The gauge-covariant spin-orbit operator and the g factor of a hydrogenic 2s state

1. Conventions and goal

SI units are used. A particle of mass m and charge q (q = −e for the electron) moves in classical potentials Φ and A, with E = −∇Φ − ∂A/∂t and B = ∇×A. With σ the Pauli matrices, define

π = p − qA,  V = qΦ,  P = σ·π,  D = iħ ∂/∂t − V.

The Dirac spinor Ψ consists of an upper two-spinor φ and a lower two-spinor χ. The matrix β is +1 on the upper pair and −1 on the lower pair, and the operator Ω sends (φ, χ) to (cPχ, cPφ). The Dirac equation is

DΨ = (βmc² + Ω)Ψ.  (1)

An operator is called even if it commutes with β and odd if it anticommutes with β. Thus D is even and Ω is odd. Powers of 1/c are counted with m, q, ħ and the potentials held fixed.

The first goal is the two-component Hamiltonian through order 1/c², with the rest energy removed:

H = V + P²/(2m) − P⁴/(8m³c²) − qħ²(∇·E)/(8m²c²) + H_SO,  (2)

H_SO = −[qħ/(8m²c²)] σ·(E×π − π×E).  (3)

The second goal is the g factor of an ns electron, in particular 2s, bound to a fixed point nucleus. Here V = −Zαħc/r, with α the fine-structure constant, and a uniform static field is described by A = (B×r)/2. Let b = ±|B| for angular momentum projection ±ħ/2 along B. The energy shift linear in B defines g:

ΔW = −g qħb/(4m).  (4)

The ns½ level is degenerate with np½, but the uniform field conserves parity and does not mix them.

At each "Predict", work out your answer before reading on.

2. Algebra needed by both routes

The Pauli identity (σ·a)(σ·a′) = a·a′ + iσ·(a×a′) holds for vector operators that commute with σ, if their order is kept. Since π×π = iqħB,

P² = π² − qħσ·B.  (5)

Predict: which field appears in the commutator of D with π?

The time derivative contributes −iħq ∂A/∂t and the potential contributes −iħq∇Φ. Hence [D, π] = iħqE and [D, P] = iħqσ·E. The Pauli identity also gives

[P, σ·E] = −iħ∇·E − iσ·(E×π − π×E).

Combining the two commutators,

[P, [P, D]] = −qħ²∇·E − qħσ·(E×π − π×E).  (6)

The last two terms of (2) therefore equal [P, [P, D]]/(8m²c²), and each route has to produce this double commutator.

Predict: is σ·(E×π) Hermitian by itself?

Taking the adjoint reverses the order of the factors, so (E×π)† = −π×E. Moving π through E gives π×E = −E×π − iħ∇×E. Thus σ·(E×π) differs from its adjoint by −iħσ·(∇×E). The combination in (3) is this operator plus its adjoint, so it is Hermitian also when ∇×E is nonzero. Written out,

H_SO = −[qħ/(4m²c²)] σ·(E×π) − [iqħ²/(8m²c²)] σ·(∇×E).  (7)

Now change the gauge: A → A + ∇Λ, Φ → Φ − ∂Λ/∂t, and multiply the wave function ψ by exp(iqΛ/ħ). Then πψ acquires the same phase factor and E is unchanged, so H_SO ψ acquires that factor too. This is gauge covariance. With p in place of π, an extra term proportional to σ·(E×∇Λ) would remain.

3. Route A: a unitary transformation

The operator

The Foldy-Wouthuysen method removes the odd terms by a change of basis. Write (1) as KΨ = 0, with K = βmc² + Ω − D. For anti-Hermitian G, the spinor exp(G)Ψ has the same norm as Ψ and is annihilated by

K′ = exp(G) K exp(−G) = K + [G, K] + (1/2)[G, [G, K]] + …

Because D contains ∂/∂t, this formula covers a time-dependent G.

Predict: which G makes [G, βmc²] cancel Ω?

Since β anticommutes with Ω, the choice G = βΩ/(2mc²) gives [G, βmc²] = −Ω. It is anti-Hermitian and of order 1/c. The further commutators are

[G, Ω] = βΩ²/(mc²),
[G, βΩ²] = −Ω³/(mc²),
[G, Ω³] = βΩ⁴/(mc²),
[G, D] = β[Ω, D]/(2mc²),
[G, [G, D]] = −[Ω, [Ω, D]]/(4m²c⁴).

Add the series generated by βmc² and by Ω. The coefficient of βΩ²/(mc²) is −1/2 + 1 = 1/2. That of Ω³/(m²c⁴) is 1/6 − 1/2 = −1/3, and that of βΩ⁴/(m³c⁶) is 1/24 − 1/6 = −1/8. Including the series from −D,

K′ = βmc² − D + βΩ²/(2mc²) − βΩ⁴/(8m³c⁶) + [Ω, [Ω, D]]/(8m²c⁴) + Ω′,  (8)

Ω′ = −β[Ω, D]/(2mc²) − Ω³/(3m²c⁴).

The omitted terms are of order 1/c³ or higher if odd, and 1/c⁴ or higher if even.

Predict: does removing the odd remainder Ω′ change the even terms at order 1/c²?

It does not. The remainder is of order 1/c. A second transformation, generated by βΩ′/(2mc²), cancels it and adds the even term βΩ′²/(2mc²), which is of order 1/c⁴.

On the upper pair, set β = 1 and replace each Ω in the even terms by cP. Removing the rest-energy phase leaves

Dψ = {P²/(2m) − P⁴/(8m³c²) + [P, [P, D]]/(8m²c²)}ψ.  (9)

With (6), this is iħ ∂ψ/∂t = Hψ with H given by (2) and (3).

The g factor

With L = r×p, equation (5) becomes P² = p² − qB·(L + ħσ) to first order in B. On an s state L gives zero, so P²/(2m) yields g = 2. The s state with spin along B is an eigenstate of B·(L + ħσ), so second-order perturbation theory produces no cross term between this operator and the 1/c² terms. It remains to average the parts of those terms that are linear in B.

Predict: which of the 1/c² terms in (2) contain A?

The term in P⁴ and H_SO do. The part of −P⁴/(8m³c²) linear in B is qp² B·(L + ħσ)/(4m³c²). Comparison with (4) gives the kinetic correction

Δg_kin = −⟨p²⟩/(m²c²).  (10)

The Coulomb field has no curl, so the part of (7) containing A is

H_gauge = [q²ħ/(4m²c²)] σ·(E×A).

Its contribution to g is called the gauge correction. Insert qE = −(V′/r) r, where V′ = dV/dr:

qE×A = −[V′/(2r)] [r²B − (r·B) r].

In an s state the direction average of the last bracket is (2/3)r²B. Therefore ⟨H_gauge⟩ = −qħb⟨rV′⟩/(12m²c²), and

Δg_gauge = ⟨rV′⟩/(3mc²).  (11)

Predict: do (10) and (11) reinforce or oppose each other?

They oppose each other, because rV′ = Zαħc/r is positive. For 2s put a = ħ/(Zαmc) and ρ = r/a. The normalized Schrödinger radial function is R = (2 − ρ) exp(−ρ/2)/√(8a³). With integrals from 0 to ∞,

⟨1/r⟩ = [1/(8a)] ∫ρ(2 − ρ)² exp(−ρ) dρ = 1/(4a),

⟨p²⟩ = [ħ²/(8a²)] ∫ρ²(2 − ρ/2)² exp(−ρ) dρ = ħ²/(4a²).

Thus for 2s

Δg_gauge = +(Zα)²/12,  Δg_kin = −(Zα)²/4,  g = 2 − (Zα)²/6.  (12)

For any ns state, the virial theorem and the Bohr energy −(Zα)²mc²/(2n²) give ⟨p²⟩/m = ⟨rV′⟩ = (Zα)²mc²/n². Hence

Δg_gauge = +(Zα)²/(3n²),  Δg_kin = −(Zα)²/n²,  g = 2 − 2(Zα)²/(3n²).  (13)

For 1s the corrections +(Zα)²/3 and −(Zα)² add up to the Breit value at this order, g = 2 − (2/3)(Zα)².

4. Route B: working with the lower component

The operator

Remove the phase exp(−imc²t/ħ) from Ψ and write (1) as two equations:

Dφ = cPχ,  (2mc² + D)χ = cPφ.

Solve the second by iteration in 1/c:

χ = Pφ/(2mc) − DPφ/(4m²c³) + …

Substitution in the first gives, through order 1/c²,

[D − P²/(2m) + PDP/(4m²c²)]φ = 0.  (14)

Predict: can φ serve as the normalized two-component wave function?

It cannot, because χ carries part of the probability. To this order the conserved norm is

∫(φ†φ + χ†χ) d³r = ∫φ†[1 + P²/(4m²c²)]φ d³r.

The function with the right norm is ψ = (1 + N)φ, where N = P²/(8m²c²). Insert φ = (1 − N)ψ in (14) and multiply from the left by 1 − N. The new terms of order 1/c² are −(ND + DN) and +P⁴/(8m³c²), so

Dψ = {P²/(2m) − P⁴/(8m³c²) + (P²D − 2PDP + DP²)/(8m²c²)}ψ.

The combination P²D − 2PDP + DP² is [P, [P, D]]. By (6), the Hamiltonian is again (2), with the spin-orbit operator (3).

The g factor

The lower component also gives g directly, without the reduced Hamiltonian. At B = 0 write the ns½ state of total energy W as

φ = (u/r) Yη,  χ = −i(v/r)(σ·r̂) Yη.

Here Y is the normalized constant spherical harmonic, η is a unit spinor with η†σ·Bη = b, and r̂ is the radial unit vector. The real functions u(r) and v(r) obey ∫(u² + v²) dr = 1. Equation (1) becomes

ħc(u′ − u/r) = (W − V + mc²)v,
ħc(v′ + v/r) = −(W − V − mc²)u.  (15)

The magnetic field adds −qcσ·A between the upper and lower components, so

ΔW = −2qc Re ∫φ†(σ·A)χ d³r.

Since A·r̂ = 0, the Pauli identity gives (σ·A)(σ·r̂) = iσ·(A×r̂). The direction average of A×r̂ is −rB/3. Therefore ΔW = (2qcb/3)∫r uv dr, and by (4)

g = −[8mc/(3ħ)] ∫r uv dr.  (16)

Predict: which combination of the equations (15) eliminates both W and V?

Multiply the first by u and the second by v, and add:

ħc[(u² + v²)′/2 − (u² − v²)/r] = 2mc² uv.

Multiply by r and integrate by parts. For a bound state regular at the origin, r(u² + v²) vanishes at both ends. With ⟨β⟩ = ∫(u² − v²) dr,

∫r uv dr = −[ħ/(4mc)] (1 + 2⟨β⟩).

The Hellmann-Feynman theorem gives ⟨β⟩ = ∂W/∂(mc²) at fixed V. For a point nucleus with Zα < 1, the Dirac-Coulomb energy is W = εmc², where

ε = [1 + (Zα)²/(n − 1 + γ)²]^(−1/2),  γ = √(1 − (Zα)²).

Since ε does not depend on m, ⟨β⟩ = ε, and

g = (2/3)(1 + 2ε).  (17)

The expansion ε = 1 − (Zα)²/(2n²) + … gives g = 2 − 2(Zα)²/(3n²) + …, the total in (13). For 2s, ε = √((1 + γ)/2), so

g = 2 − (Zα)²/6 − (5/96)(Zα)⁴ + …  (18)

Predict: how can the gauge correction be separated from this total?

Subtract the part that motion produces without an electric field. For V = 0 the square of the Dirac Hamiltonian is m²c⁴ + c²(π² − qħσ·B). The spin term in its positive square root corresponds to g = 2/√(1 + p²/(m²c²)), a correction −p²/(m²c²) at lowest order.

The bound state's ⟨p²⟩ follows from the weight of its lower component. That weight is ∫v² dr = (1 − ε)/2, and at lowest order it is also ⟨p²⟩/(4m²c²). Hence ⟨p²⟩/(m²c²) = (Zα)²/n², and the kinetic correction is −(Zα)²/n². The remainder is

−2(Zα)²/(3n²) + (Zα)²/n² = +(Zα)²/(3n²).

The one term in (2) that contains both E and A is H_SO, so this remainder is its gauge correction. For 2s it is (Zα)²/12, as in (12).

5. Values for 2s

The first three entries after Z come from (12), and the last comes from (17).

Z | Δg_gauge | Δg_kin | sum | g − 2 from (17)
1 | 4.438 × 10⁻⁶ | −1.331 × 10⁻⁵ | −8.875 × 10⁻⁶ | −8.875 × 10⁻⁶
14 | 8.698 × 10⁻⁴ | −0.002609 | −0.001740 | −0.001745
32 | 0.004544 | −0.01363 | −0.009088 | −0.009248
74 | 0.02430 | −0.07290 | −0.04860 | −0.05387

The terms beyond (Zα)² in (18) make up 0.33 percent of g − 2 at Z = 14 and 9.8 percent at Z = 74.

The nuclear charge Z is varied continuously in the figure, which shows the two corrections in (12), their sum, and g − 2 from (17) for the 2s state with a point nucleus. At every Z the gauge correction cancels one third of the kinetic correction. The sum follows the Dirac result at small Z and lies increasingly above it as Z grows, because the terms beyond (Zα)² lower g further.

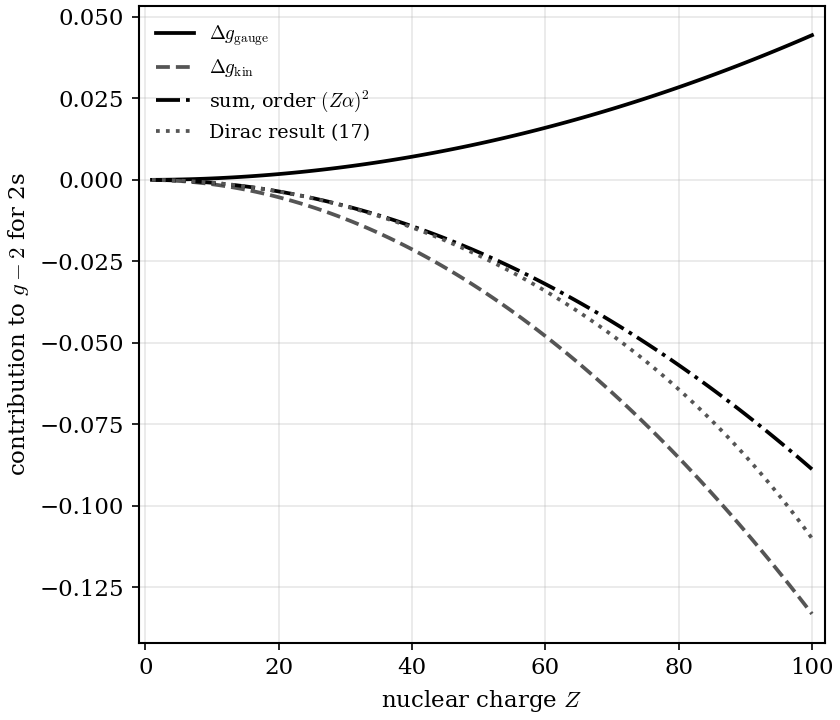

Predict: what would happen if π were replaced by p in (3)?

The gauge correction would be lost. At order (Zα)², g − 2 would come out as 3/2 of the value required by (17), for every Z and n.

6. What each route assumes

Both routes assume the one-particle Dirac equation (1), with minimal coupling to classical fields and no added magnetic-moment term. For g, both take a fixed point nucleus, an ns½ state and the term linear in a uniform static B.

Route A assumes that the commutator series can be ordered in powers of 1/c. This treats momenta as small compared with mc and the fields as smooth and slowly varying on the scales ħ/(mc) and ħ/(mc²). The transformation is unitary, so the norm needs no repair. The calculation of g uses Schrödinger wave functions, takes Zα as small, and applies the series term by term to the Coulomb potential despite its singularity. It yields the two corrections separately.

Route B assumes, for the operator, that D acting on the lower component is small compared with 2mc². This selects the positive-energy solutions, and the norm has to be restored by the factor 1 + N. Its formula (17) involves no expansion in Zα. It requires Zα < 1, a bound state regular at the origin, and the Coulomb form of V, which enters through ⟨β⟩ = ε. The gauge correction is then obtained by subtraction at order (Zα)².

Since (17) does not use the 1/c series, its agreement with (13) confirms Route A's term-by-term treatment of the Coulomb potential for g at order (Zα)².